# Carbon implantation into cold silicon: where dynamic annealing sets in

## Problem

I implant carbon into silicon at a wafer temperature of −100 °C, once with a weak beam and once with a strong one. The fluence is the same in both runs. I want to know on which side of the dynamic-annealing threshold each run lies, and how the wafer temperature must follow the ion flux if the damage is to stay the same.

**Given conditions**

- Wafer temperature: $T_w$ = 173.15 K, held constant during each run.
- Ion fluxes: $J_1$ = 3 × 10¹¹ cm$^{-2}$ s$^{-1}$ and $J_2$ = 3 × 10¹³ cm$^{-2}$ s$^{-1}$, steady and uniform over the wafer.
- Fluence: $\Phi$ = 5 × 10¹³ cm$^{-2}$ in each run.

**Model data**

- Area of one damage zone: $A$ = 4 nm$^2$, assumed.
- Activation energy for the relaxation of a zone: $E$ = 0.5 eV, assumed.
- Attempt frequency: $\nu = k\Theta_D/h$, an assumed identification. For $\Theta_D$ I use the compiled Debye temperature of silicon, 645 K (Råsander 2015).

Here $k$ is the Boltzmann constant, $h$ the Planck constant, and $\ln$ the natural logarithm. The numerical results below belong to this model.

**Find**

1. The threshold temperature $T^*$ for each flux.
2. The damaged fraction of the surface at the end of each run at $T_w$.
3. The flux whose threshold lies exactly at $T_w$.
4. The wafer temperature at which the strong beam leaves the same damaged fraction as the weak beam does at $T_w$.
5. The effect of a rise of the weak flux by a factor 1.1 at unchanged fluence, and the temperature change that cancels it.

## Solution

### Two competing clocks

I divide the surface into cells of area $A$. An ion damages the cell that it strikes, and a hit on a damaged cell leaves it damaged. The ions arrive independently, so each cell receives a Poisson sequence of hits at the rate

$$r = JA .$$

The probability of no hit during a time $t$ is $e^{-rt}$, and the mean interval between hits is $1/r$.

A damaged cell relaxes by a single thermally activated step, with the rate

$$g(T) = \nu\, e^{-E/kT} .$$

Its mean lifetime is therefore

$$\tau(T) = \frac{1}{g} = \frac{e^{E/kT}}{\nu} .$$

To see what a comparison of the two times means, I calculate the probability that the next hit arrives before the cell has relaxed. The hit falls between $t$ and $t+dt$ with probability $r e^{-rt}dt$, and the cell is still damaged then with probability $e^{-gt}$:

$$p = \int_0^\infty r e^{-rt} e^{-gt}\,dt = \frac{r}{r+g} .$$

For $g=r$ this gives $p=1/2$. I define the threshold $T^*$ by this equality, which is the same as $\tau = 1/(JA)$. Since $g$ grows with temperature, $p$ exceeds one half below $T^*$ and falls short of it above.

### Threshold temperature

The condition reads

$$\frac{e^{E/kT^*}}{\nu} = \frac{1}{JA} .$$

I multiply by $\nu$ and take the logarithm:

$$\boxed{T^* = \frac{E}{k\,\ln\!\left(\dfrac{\nu}{JA}\right)}}\qquad (JA<\nu).$$

The attempt frequency is $\nu$ = 1.34 × 10¹³ s$^{-1}$, and the activation energy corresponds to $E/k$ = 5802 K. With $A$ = 4.00 × 10⁻¹⁴ cm$^2$, the two fluxes give:

| Quantity | Weak beam | Strong beam |
|---|---|---|
| Hit rate $JA$ (s$^{-1}$) | 0.0120 | 1.20 |
| Mean interval $1/(JA)$ (s) | 83.3 | 0.833 |
| $\ln[\nu/(JA)]$ | 34.7 | 30.0 |
| $T^*$ (K) | 167 | 193 |

On the Celsius scale the thresholds are -105.7 °C for the weak beam and -80.0 °C for the strong one. The wafer temperature lies between them. At the same −100 °C, a damaged cell is thus more likely to relax before its next hit under the weak beam, and more likely to be hit first under the strong beam.

### Damaged fraction at the end of a run

Let $f$ be the expected fraction of damaged cells, with $f=0$ at the start. Undamaged cells are lost to hits at the rate $r$, and damaged cells recover at the rate $g$:

$$\frac{df}{dt} = JA(1-f) - g f .$$

At constant flux the accumulated fluence is $\Phi=Jt$. I divide by $J$:

$$\frac{df}{d\Phi} = A(1-f) - \frac{g}{J}f .$$

The solution with $f(0)=0$ is

$$f(\Phi) = \frac{A}{A+g/J}\left[1-e^{-(A+g/J)\Phi}\right].$$

At $T_w$ the relaxation rate is $g$ = 0.0376 s$^{-1}$, so the mean lifetime is 26.6 s. The product $A\Phi$ is 2; this is the mean number of hits per cell, and it is the same in both runs.

For the weak beam the run lasts $\Phi/J_1$ = 167 s. The dimensionless relaxation term is $g\Phi/J_1$ = 6.27, and I get

$f_1$ = 2 / (2 + 6.27) × [1 − exp(−8.27)] = 0.242.

For the strong beam the run lasts 1.67 s. Now $g\Phi/J_2$ = 0.0627, and

$f_2$ = 2 / (2 + 0.0627) × [1 − exp(−2.06)] = 0.846.

With relaxation switched off, $g=0$, the same fluence would give $1-e^{-A\Phi}$ = 0.865. Equal fluence therefore does not mean equal damage: the weak beam gives the cells more time to relax while the dose accumulates.

### Flux with its threshold at the wafer temperature

I set $T^*=T_w$ in the threshold condition and solve for the flux:

$$J_c = \frac{\nu}{A}\,e^{-E/kT_w} = \frac{g(T_w)}{A} .$$

This gives $J_c$ = (0.0376 s$^{-1}$) / (4.00 × 10⁻¹⁴ cm$^2$) = 9.40 × 10¹¹ cm$^{-2}$ s$^{-1}$. It lies between $J_1$ and $J_2$, in agreement with the order of the thresholds.

### Temperature shift at equal damage

In the solution for $f$, temperature and flux enter through the ratio $g/J$ alone. To show that equal damage requires equal ratios, I write

$$f = A\Phi\int_0^1 e^{-(A+g/J)\Phi u}\,du .$$

For $\Phi>0$ the integrand falls with increasing $g/J$ at every $u>0$, so $f$ is strictly decreasing in $g/J$. At fixed $A$ and $\Phi$, two runs end with the same $f$ if and only if

$$\frac{\nu e^{-E/kT_1}}{J_1} = \frac{\nu e^{-E/kT_2}}{J_2} .$$

The attempt frequency cancels. Taking logarithms gives

$$\frac{E}{kT_2} = \frac{E}{kT_1} - \ln\frac{J_2}{J_1},$$

and hence

$$\boxed{\frac{1}{T_2} = \frac{1}{T_1} - \frac{k}{E}\ln\frac{J_2}{J_1}} .$$

The right-hand side must be positive for a finite $T_2$ to exist. The threshold obeys the same relation, because it is the special case $g/J=A$. Neither $\nu$ nor $A$ appears in the shift: given one reference temperature, $E$ and the flux ratio fix the other.

I now take $T_1=T_w$ and the flux ratio $J_2/J_1$ = 100:

- $1/T_w$ = 0.005775 K$^{-1}$
- $(k/E)\ln(J_2/J_1)$ = 7.937 × 10⁻⁴ K$^{-1}$
- $1/T_2$ = 0.004982 K$^{-1}$

The result is $T_2$ = 200.7 K, or -72.4 °C. The strong beam needs a wafer warmer by 27.6 K to end with the damaged fraction 0.242 that the weak beam leaves at −100 °C.

This temperature differs from the strong-beam threshold because the reference run itself lies above its own threshold. The relation carries that run to an equally relaxed one, with the same $g/J$, and so to a point above the strong-beam threshold.

The wafer temperature is varied between the runs, and the damaged fraction at the end of a run is plotted for the fluxes $J_1$ = 3 × 10¹¹ cm$^{-2}$ s$^{-1}$ and $J_2$ = 3 × 10¹³ cm$^{-2}$ s$^{-1}$, with $\Phi$ = 5 × 10¹³ cm$^{-2}$, $A$ = 4 nm$^2$ and $E$ = 0.5 eV held fixed. Both curves fall as the wafer warms, the strong-beam curve at higher temperatures. The horizontal line marks equal damage: it meets the weak-beam curve at $T_w$ and the strong-beam curve at $T_2$, which is 27.6 K higher.

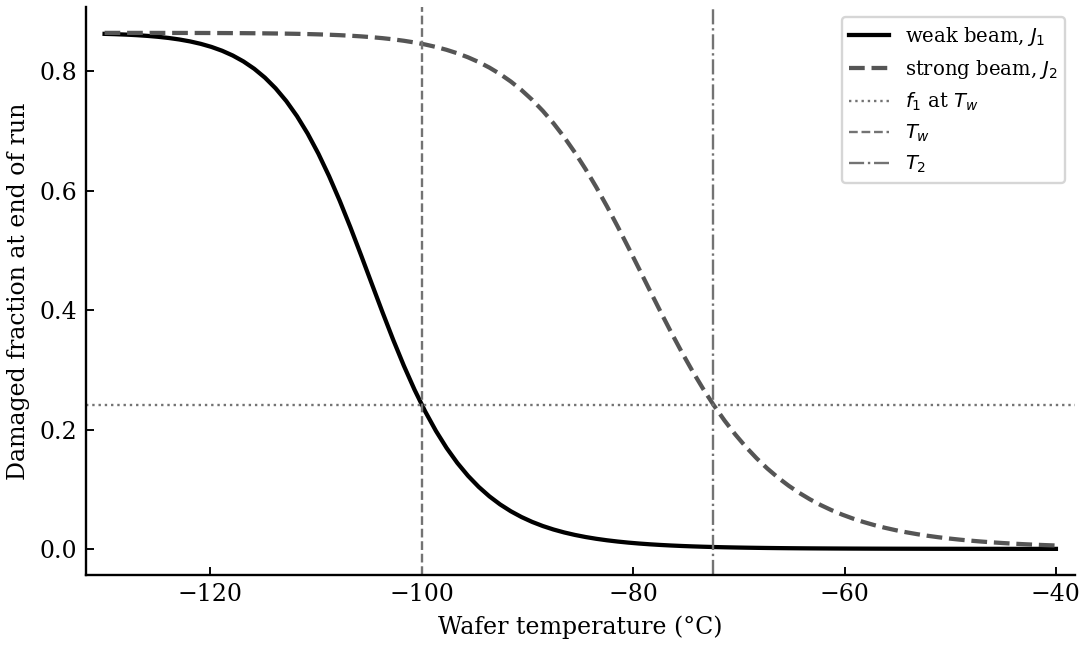

### A drift of the weak beam

Suppose that the weak flux is higher by the factor $q$ = 1.1 throughout the run, and that the run stops at the correct fluence. The relaxation term falls to $g\Phi/(qJ_1)$ = 5.70, and the damaged fraction rises from 0.242 to 0.260. The ion count is right, but the damage has changed.

For small corrections I differentiate the shift relation:

$$-\frac{dT}{T^2} = -\frac{k}{E}\,d\ln J
\quad\Longrightarrow\quad
\frac{dT}{d\ln J} = \frac{kT^2}{E} .$$

At $T_w$ this slope is 5.17 K per unit of $\ln J$. For the finite factor $q$ I use the full relation,

$$T_q = \left(\frac{1}{T_w}-\frac{k}{E}\ln q\right)^{-1},$$

which gives $T_q-T_w$ = 0.494 K. Warming the wafer by this amount restores the original damaged fraction.

## Results

1. The thresholds are 167.4 K for the weak beam and 193.1 K for the strong beam.
2. At −100 °C the damaged fractions are 0.242 and 0.846.
3. The flux with its threshold at the wafer temperature is 9.40 × 10¹¹ cm$^{-2}$ s$^{-1}$.
4. The strong beam reproduces the weak-beam damage at 200.7 K.
5. The flux drift raises the weak-beam fraction to 0.260; a temperature rise of 0.494 K cancels the change.

These results rest on independent hits, one activation energy, constant flux and temperature, and damage evaluated at the moment when the beam stops.